# Why does the quadrupole coupling of two J = 1 hydrogen molecules give the levels 6Γ, Γ, 0 and −4Γ?

## Question

Take two ortho-hydrogen molecules, each in the rotational level $J=1$, with their centres held a distance $R$ apart. That makes nine orientational states. I want to show that the electric quadrupole–quadrupole interaction splits them into $6\Gamma$ (one state), $\Gamma$ (two), $0$ (four) and $-4\Gamma$ (two), where

$$\Gamma=\frac{6}{25}\,\frac{\Theta^2}{4\pi\varepsilon_0R^5}.$$

Where does the factor $6/25$ come from, and with which definition of the quadrupole moment $\Theta$? Why do four states stay unshifted, although the interaction depends on orientation? And what heat capacity does a collection of such pairs have between 1 K and 2 K?

## Answer

The interaction is one component of a tensor of rank 4 with respect to the total rotational angular momentum $\mathbf F=\mathbf J_1+\mathbf J_2$. Among the nine states such a tensor has no matrix element unless both states have $F=2$, so the four states with $F=0$ and $F=1$ stay unshifted. The factor $6/25$ is a coefficient 6 from electrostatics times the square of an orientational average, $-1/5$. The steps below derive these statements from Coulomb's law and then give the heat capacity.

### 1. Premises and conventions

The results hold under the following premises.

1. **Molecules.** Each molecule is a rigid linear rotor with energy $BJ(J+1)$. Its charge distribution is neutral and unpolarisable, is symmetric about the molecular axis $\mathbf n$ (a unit vector), and has a centre of inversion.
2. **Geometry.** The centres are fixed. The vector $\mathbf R$ runs from molecule 1 to molecule 2 and defines the $z$ axis, which is also the axis of quantisation. The charges of each molecule lie within a sphere of radius less than $R/2$ about its centre. The sites label the molecules, so exchange of whole molecules puts no restriction on the states.
3. **Interaction.** The interaction is the Coulomb energy in vacuum, kept to the lowest non-vanishing order in $1/R$.
4. **Perturbation order.** The interaction is taken to be small compared with $B$ and is treated by first-order degenerate perturbation theory in the level $J_1=J_2=1$.
5. **Nuclear spin.** In an ortho molecule the two protons form a spin triplet, and the Pauli principle then requires odd $J$. The Hamiltonian contains no nuclear-spin terms, and there is no conversion between ortho and para molecules.
6. **Isolation.** Different pairs do not interact, their surroundings add no orientation-dependent energy, and the nine states are in thermal equilibrium at temperature $T$.

Units are SI, angular momenta are measured in units of $\hbar$, and spherical harmonics carry the Condon–Shortley phases. For charges $q_a$ at positions $\mathbf r_a$ measured from the molecular centre, the quadrupole moment is defined as

$$\Theta=\frac12\sum_a q_a\left[3(\mathbf r_a\cdot\mathbf n)^2-r_a^2\right].\tag{1}$$

For the electron cloud the sum stands for an integral. This $\Theta$ is the moment in the frame of the molecule, before any average over the rotation.

### 2. From Coulomb's law to the quadrupole coupling

Let $a$ label the charges of molecule 1 and $b$ those of molecule 2. By premise 2, $r_a+r_b<R$, so the Taylor series of the Coulomb energy converges:

$$\frac{1}{4\pi\varepsilon_0}\sum_{a,b}\frac{q_aq_b}{|\mathbf R+\mathbf r_b-\mathbf r_a|}=\frac{1}{4\pi\varepsilon_0}\sum_{a,b}q_aq_b\sum_{k,l=0}^{\infty}\frac{(-\mathbf r_a\cdot\nabla)^k(\mathbf r_b\cdot\nabla)^l}{k!\,l!}\,\frac1R .$$

Here $\nabla$ acts on $\mathbf R$. Terms with $k=0$ or $l=0$ vanish because the molecules are neutral. Terms with odd $k$ or odd $l$ vanish because of the inversion centres. The lowest surviving term has $k=l=2$, carries the factor $1/(2!\,2!)=1/4$, and falls off as $R^{-5}$. By premise 3 this term is the interaction $V$.

It contains the second moments of each charge distribution. Axial symmetry restricts them to the form

$$\sum_a q_a\,r_{a\alpha}r_{a\beta}=s\,\delta_{\alpha\beta}+t\,n_\alpha n_\beta ,$$

with two constants $s$ and $t$. Inserting this in (1) gives $\Theta=\tfrac12[3(s+t)-(3s+t)]=t$. The part proportional to $s$ produces the Laplacian of $1/R$, which is zero for $R>0$. Therefore

$$V=\frac{\Theta^2}{4\pi\varepsilon_0}\,\frac14\,(\mathbf n_1\cdot\nabla)^2(\mathbf n_2\cdot\nabla)^2\,\frac1R .\tag{2}$$

### 3. The coupling in spherical harmonics

Let $\theta,\phi$ be the polar angles of a molecular axis, and define $C_\mu=\sqrt{4\pi/5}\;Y_{2\mu}$. Written out,

$$C_0=\tfrac12(3\cos^2\theta-1),\qquad C_{\pm1}=\mp\sqrt{\tfrac32}\,\sin\theta\cos\theta\,e^{\pm i\phi},\qquad C_{\pm2}=\sqrt{\tfrac38}\,\sin^2\theta\,e^{\pm2i\phi}.\tag{3}$$

With $\partial_\pm=\partial_x\pm i\partial_y$, the derivative along the molecular axis is

$$\mathbf n\cdot\nabla=\cos\theta\,\partial_z+\tfrac12\sin\theta\left(e^{i\phi}\partial_-+e^{-i\phi}\partial_+\right).$$

The function $1/R$ and all its derivatives obey Laplace's equation, so on them $\partial_+\partial_-=\partial_x^2+\partial_y^2=-\partial_z^2$. In the square of $\mathbf n\cdot\nabla$ the terms without $\phi$ then combine to $(\cos^2\theta-\tfrac12\sin^2\theta)\,\partial_z^2=C_0\,\partial_z^2$. Expressing the other terms through (3) gives

$$(\mathbf n\cdot\nabla)^2=C_0\,\partial_z^2-\sqrt{\tfrac23}\left(C_1\partial_--C_{-1}\partial_+\right)\partial_z+\tfrac1{\sqrt6}\left(C_2\,\partial_-^2+C_{-2}\,\partial_+^2\right).\tag{4}$$

Now multiply two such expressions, one for each molecule, and evaluate the result on the $z$ axis. A derivative of $1/R$ with $p$ factors $\partial_+$ and $p'$ factors $\partial_-$ is multiplied by $e^{i(p-p')\chi}$ when the point of evaluation is turned through an angle $\chi$ about $z$. A point on the axis does not move under this rotation, so the derivative vanishes there unless $p=p'$.

The surviving products pair $C_\mu(1)$ with $C_{-\mu}(2)$, where the argument names the molecule. Their differential operators are:

- for $\mu=0$: $\partial_z^4$;
- for $\mu=\pm1$: $-\tfrac23\,\partial_+\partial_-\partial_z^2=\tfrac23\,\partial_z^4$;
- for $\mu=\pm2$: $\tfrac16\,(\partial_+\partial_-)^2=\tfrac16\,\partial_z^4$.

On the axis $\partial_z^4(1/R)=24/R^5$. Together with the factor $1/4$ in (2) this gives

$$V=v\sum_{\mu=-2}^{2}b_\mu\,C_\mu(1)\,C_{-\mu}(2),\qquad v=\frac{\Theta^2}{4\pi\varepsilon_0R^5},\tag{5}$$

with

$$b_0=6,\qquad b_{\pm1}=4,\qquad b_{\pm2}=1,\qquad\text{that is,}\quad b_\mu=\binom{4}{2+\mu}.$$

If both axes lie along $z$, the terms with $\mu\ne0$ vanish and $V=6v$. If one lies along $z$ and the other is perpendicular to it, in a T shape, $V=6v\cdot1\cdot(-\tfrac12)=-3v$. Since $v$ contains $\Theta^2$, neither value depends on the sign of $\Theta$.

### 4. The coupling is a fourth-rank tensor

The operators $T_{K\mu}$ form a spherical tensor of rank $K$ with respect to $\mathbf F$ if

$$[F_z,T_{K\mu}]=\mu\,T_{K\mu},\qquad [F_\pm,T_{K\mu}]=\sqrt{K(K+1)-\mu(\mu\pm1)}\;T_{K,\mu\pm1}.\tag{6}$$

The operator $\mathbf F$ turns both molecular axes and leaves $\mathbf R$ fixed. The $C_\mu$ of either molecule, being spherical harmonics of degree 2, obey (6) with $K=2$.

Consider the product $T_{44}=C_2(1)\,C_2(2)$. It satisfies $[F_z,T_{44}]=4T_{44}$ and $[F_+,T_{44}]=0$, so it is the top component of a tensor of rank 4. Four successive commutators with $F_-$ lead from it to the component $T_{40}$. This fourfold commutator can be evaluated in two ways.

First, (6) with $K=4$ supplies the factors $\sqrt8$, $\sqrt{14}$, $\sqrt{18}$ and $\sqrt{20}$. The result is $24\sqrt{70}\;T_{40}$.

Second, the commutator obeys the product rule, so the four lowerings can be shared between the two molecules. For $K=2$ the successive factors from $\mu=2$ downwards are $2,\sqrt6,\sqrt6,2$. Thus $k$ lowerings turn $C_2$ into $d_kC_{2-k}$, with

$$d_0=1,\quad d_1=2,\quad d_2=2\sqrt6,\quad d_3=12,\quad d_4=24 .$$

For each $k$ from 0 to 4 the product $d_kd_{4-k}$ equals 24. The fourfold commutator is therefore

$$\sum_{k=0}^4\binom4k d_kd_{4-k}\,C_{2-k}(1)\,C_{k-2}(2)=24\sum_\mu b_\mu\,C_\mu(1)\,C_{-\mu}(2).$$

The sum on the right is the one in (5). Equating the two results gives

$$V=\sqrt{70}\;v\,T_{40}.\tag{7}$$

So $V$ is the $\mu=0$ component of a rank-4 tensor, with no part of lower rank.

### 5. Why four states are unshifted

Two angular momenta equal to 1 couple to $F=0,1,2$, with $1+3+5=9$ states. Write them as $|F;M\rangle$, where $M$ is the eigenvalue of $F_z$. By the Wigner–Eckart theorem, the matrix element of (7) is a Clebsch–Gordan coefficient times a factor independent of $M$ and $M'$:

$$\langle F';M'|V|F;M\rangle\propto\langle F\,M;\,4\,0\,|\,F'M'\rangle .$$

The coefficient vanishes unless $M'=M$ and the triangle condition $|F-F'|\le4\le F+F'$ holds. Since neither $F$ nor $F'$ exceeds 2, the condition $F+F'\ge4$ leaves only $F=F'=2$.

Hence every matrix element within the nine states that involves $F=0$ or $F=1$ is zero, and these four states have zero first-order energy. The remaining five states have five different values of $M$, so $V$ does not mix them. The coupled states $|F;M\rangle$ therefore diagonalise $V$ within the level, and what is left is to find five diagonal elements.

### 6. Orientational averages for one molecule

The states $|m\rangle$ of one molecule with $J=1$ have the wavefunctions

$$Y_{10}=\sqrt{\frac{3}{4\pi}}\cos\theta,\qquad Y_{1,\pm1}=\mp\sqrt{\frac{3}{8\pi}}\,\sin\theta\,e^{\pm i\phi}.$$

In $\langle m'|C_\mu|m\rangle$ the integral over $\phi$ gives $2\pi$ if $m'=m+\mu$ and zero otherwise. With $u=\cos\theta$, the remaining integrals are

$$\langle0|C_0|0\rangle=\frac34\int_{-1}^1u^2(3u^2-1)\,du=\frac25,$$

$$\langle\pm1|C_0|\pm1\rangle=\frac38\int_{-1}^1(1-u^2)(3u^2-1)\,du=-\frac15,$$

$$\langle1|C_1|0\rangle=-\langle0|C_1|{-1}\rangle=\frac{3\sqrt3}{4}\int_{-1}^1u^2(1-u^2)\,du=\frac{\sqrt3}{5},$$

$$\langle1|C_2|{-1}\rangle=-\frac34\sqrt{\frac38}\int_{-1}^1(1-u^2)^2\,du=-\frac{\sqrt6}{5}.$$

In the basis ordered as $m=1,0,-1$ these form the matrices

$$C_0=\frac15\begin{pmatrix}-1&0&0\\0&2&0\\0&0&-1\end{pmatrix},\quad C_1=\frac{\sqrt3}{5}\begin{pmatrix}0&1&0\\0&0&-1\\0&0&0\end{pmatrix},\quad C_2=-\frac{\sqrt6}{5}\begin{pmatrix}0&0&1\\0&0&0\\0&0&0\end{pmatrix}.\tag{8}$$

The other two follow from $C_{-\mu}=(-1)^\mu C_\mu^\dagger$, which can be read off from (3). Their non-zero elements are $\langle0|C_{-1}|1\rangle=-\sqrt3/5$, $\langle-1|C_{-1}|0\rangle=\sqrt3/5$ and $\langle-1|C_{-2}|1\rangle=-\sqrt6/5$.

### 7. The levels

Use the product states $|m_1,m_2\rangle$, for which $M=m_1+m_2$. Each term of (5) raises $m_1$ by as much as it lowers $m_2$, so the matrix of $V$ splits into blocks of fixed $M$. The reflection $\phi\to-\phi$ of both molecules sends $C_\mu$ to $(-1)^\mu C_{-\mu}$. It leaves (5) unchanged and reverses $M$, so the blocks $M$ and $-M$ have the same eigenvalues.

**The block $M=2$.** Its one state is $|2;2\rangle=|1,1\rangle$. The diagonal element comes from the term $\mu=0$:

$$\langle1,1|V|1,1\rangle=6v\left(-\frac15\right)^2=\frac{6v}{25}\equiv\Gamma .\tag{9}$$

This is the origin of the factor $6/25$.

**The block $M=1$.** The basis is $|1,0\rangle$, $|0,1\rangle$. Each diagonal element is $6v\,(-\tfrac15)(\tfrac25)=-2\Gamma$. The term $\mu=1$ gives the off-diagonal element

$$\langle1,0|V|0,1\rangle=4v\,\langle1|C_1|0\rangle\langle0|C_{-1}|1\rangle=-\frac{12v}{25}=-2\Gamma .$$

The block is therefore

$$V_{M=1}=-2\Gamma\begin{pmatrix}1&1\\1&1\end{pmatrix}.$$

The symmetric combination $(|1,0\rangle+|0,1\rangle)/\sqrt2$ is $|2;1\rangle$ and has energy $-4\Gamma$. The antisymmetric combination is $|1;1\rangle$ and has energy zero.

**The block $M=0$.** The basis is $|1,-1\rangle$, $|0,0\rangle$, $|{-1},1\rangle$. The term $\mu=0$ gives the diagonal elements $\Gamma$, $4\Gamma$ and $\Gamma$. The off-diagonal elements are

$$\langle1,-1|V|0,0\rangle=4v\left(\frac{\sqrt3}{5}\right)^2=2\Gamma,\qquad\langle0,0|V|{-1},1\rangle=4v\left(-\frac{\sqrt3}{5}\right)^2=2\Gamma,$$

$$\langle1,-1|V|{-1},1\rangle=v\left(-\frac{\sqrt6}{5}\right)^2=\Gamma .$$

The block is an outer product:

$$V_{M=0}=\Gamma\begin{pmatrix}1&2&1\\2&4&2\\1&2&1\end{pmatrix}=\Gamma\begin{pmatrix}1\\2\\1\end{pmatrix}\begin{pmatrix}1&2&1\end{pmatrix}.$$

The vector $(1,2,1)/\sqrt6$, which is $|2;0\rangle$, has the eigenvalue $(1+4+1)\Gamma=6\Gamma$. The vectors $(1,0,-1)/\sqrt2$ and $(1,-1,1)/\sqrt3$, which are $|1;0\rangle$ and $|0;0\rangle$, are orthogonal to it and have the eigenvalue zero. The zeros in both blocks agree with the selection rule of section 5.

**Result.** The first-order energies, measured from the unperturbed level, are

| $F$ | $M$ | Energy | Number of states |
|---|---|---|---|
| 2 | $0$ | $6\Gamma$ | 1 |
| 2 | $\pm2$ | $\Gamma$ | 2 |
| 0 and 1 | all | $0$ | 4 |
| 2 | $\pm1$ | $-4\Gamma$ | 2 |

In one formula,

$$\boxed{E_{FM}=\delta_{F2}\,(-1)^M\binom{4}{2+M}\,\Gamma,\qquad\Gamma=\frac{6\,\Theta^2}{25\,(4\pi\varepsilon_0)\,R^5}}\tag{10}$$

Two traces check this spectrum without any diagonalisation. The matrices (8) are traceless, so $\operatorname{Tr}V=0$, in agreement with $6+2\cdot1-2\cdot4=0$. They also obey $\operatorname{Tr}(C_\mu C_\nu^\dagger)=\tfrac{6}{25}\delta_{\mu\nu}$, so

$$\operatorname{Tr}V^2=\left(\frac{6v}{25}\right)^2\sum_\mu b_\mu^2=70\,\Gamma^2,$$

in agreement with $36+2\cdot1+2\cdot16=70$.

Because $\Gamma>0$, the ground level is the doublet $M=\pm1$. Let $|x\rangle,|y\rangle,|z\rangle$ be the real $J=1$ states with wavefunctions proportional to $n_x,n_y,n_z$. Then $|z\rangle=|0\rangle$ and $|{\pm1}\rangle=\mp(|x\rangle\pm i|y\rangle)/\sqrt2$, so the doublet is spanned by

$$\frac{|x,z\rangle+|z,x\rangle}{\sqrt2}\qquad\text{and}\qquad\frac{|y,z\rangle+|z,y\rangle}{\sqrt2}.$$

In each term one molecule has its most probable orientation along the line of centres and the other across it. This is the T shape, for which (5) gave a negative energy.

### 8. The Schottky heat capacity

Define $x=\Gamma/k_BT$, with $k_B$ the Boltzmann constant. By premise 6 the canonical partition function of one pair is

$$Z(x)=2e^{4x}+4+2e^{-x}+e^{-6x}.\tag{11}$$

By premise 5 the nuclear spins multiply $Z$ by the constant $3\times3$. That factor does not affect the heat capacity, and it is left out of $Z$ and of the entropy below.

With primes for derivatives with respect to $x$, the mean energy is $U=-\Gamma Z'/Z$. Since $dx/dT=-x/T$, the heat capacity per pair at fixed $R$, $c=dU/dT$, is

$$\frac{c}{k_B}=x^2(\ln Z)''=x^2\left[\frac{Z''}{Z}-\left(\frac{Z'}{Z}\right)^2\right],\tag{12}$$

where

$$Z'=8e^{4x}-2e^{-x}-6e^{-6x},\qquad Z''=32e^{4x}+2e^{-x}+36e^{-6x}.$$

**High temperature.** At $x=0$ these expressions give $Z=9$, $Z'=0$ and $Z''=70$. To leading order in $x$, therefore,

$$\frac{c}{k_B}\simeq\frac{70}{9}\left(\frac{\Gamma}{k_BT}\right)^2 .$$

**Low temperature.** Taking the factor $2e^{4x}$ out of (11) gives $\ln Z=\ln2+4x+2e^{-4x}+O(e^{-5x})$ for large $x$. To leading order,

$$\frac{c}{k_B}\simeq32\,x^2e^{-4x}.$$

The exponent contains the gap $4\Gamma$ between the ground doublet and the four unshifted states.

**Maximum.** The heat capacity is positive and tends to zero in both limits, so it has a maximum. Setting the derivative of (12) to zero gives

$$2(\ln Z)''+x\,(\ln Z)'''=0,$$

whose numerical solution is $x$ = 0.648. The peak thus lies at $k_BT_{\max}/\Gamma$ = 1.54 and has the height $c_{\max}/k_B$ = 1.03. The height is independent of $\Theta$ and $R$, while $T_{\max}$ is proportional to $\Theta^2/R^5$.

**Entropy.** The orientational entropy per pair is

$$\frac{S}{k_B}=\ln Z-x\,\frac{Z'}{Z}.\tag{13}$$

It tends to $\ln2$ as $T\to0$ and to $\ln9$ as $x\to0$. The entropy under the whole curve (12) is therefore

$$\int_0^\infty\frac{c}{T}\,dT=k_B\ln\frac92 .$$

### 9. Numerical illustration

Take a model of isolated ortho pairs with two assumed parameters: a quadrupole moment $\Theta$ = 0.5 $ea_0^2$, where $e$ is the elementary charge and $a_0$ the Bohr radius, and a separation $R$ = 0.38 nm. All the numbers that follow belong to this model.

In SI units $\Theta$ = 2.24 × 10⁻⁴⁰ C m². Equation (5) gives $v/k_B$ = 4.13 K, and (9) gives $\Gamma$ = 0.0855 meV, or $\Gamma/k_B$ = 0.992 K. Measured from the ground doublet and divided by $k_B$, the four unshifted states lie at 3.97 K, the doublet $M=\pm2$ at 4.96 K and the singlet $M=0$ at 9.92 K.

The table lists the probability $P=2e^{4x}/Z$ of finding a pair in the ground doublet, and the heat capacity from (12). The last column refers to one mole of pairs, with $N_A$ the Avogadro constant.

| $T$ (K) | $x$ | $P$ | $c/k_B$ | $N_Ac$ (J mol⁻¹ K⁻¹) |
|---|---|---|---|---|
| 0.5 | 1.98 | 0.999 | 0.0497 | 0.414 |
| 1 | 0.992 | 0.957 | 0.706 | 5.87 |
| 1.5 | 0.661 | 0.848 | 1.03 | 8.53 |
| 2 | 0.496 | 0.734 | 0.916 | 7.62 |
| 4 | 0.248 | 0.482 | 0.357 | 2.97 |

By (13), warming from 1 K to 2 K raises the entropy by 0.654 $k_B$ per pair, which is 43 % of the total $k_B\ln(9/2)$. The Schottky peak of the model lies inside this interval, at $T_{\max}$ = 1.53 K, where the heat capacity is 8.54 J K⁻¹ per mole of pairs.

The heat capacity rises steeply as pairs are excited across the gap $4\Gamma$, passes through its peak between the marked temperatures of 1 K and 2 K, and finally falls as $1/T^2$. The figure shows (12) on logarithmic axes for the model with $\Gamma/k_B$ = 0.992 K, together with the low- and high-temperature forms of section 8, where $x=\Gamma/k_BT$.

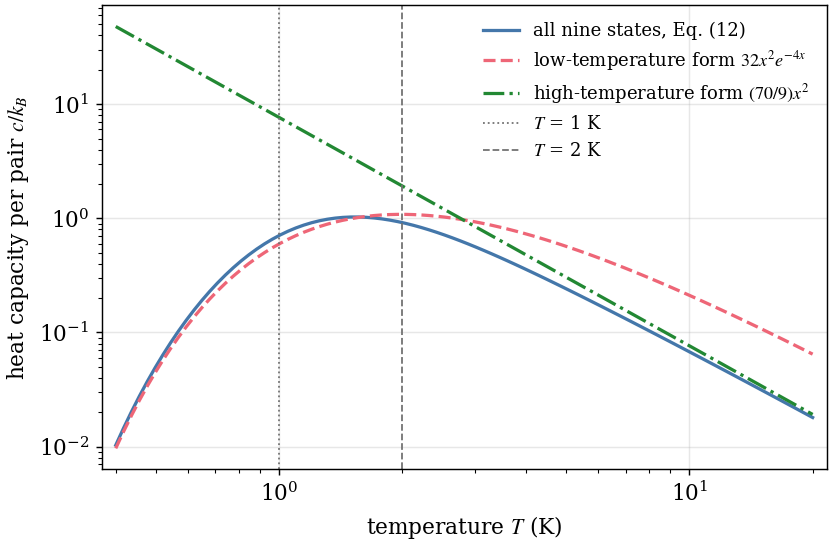

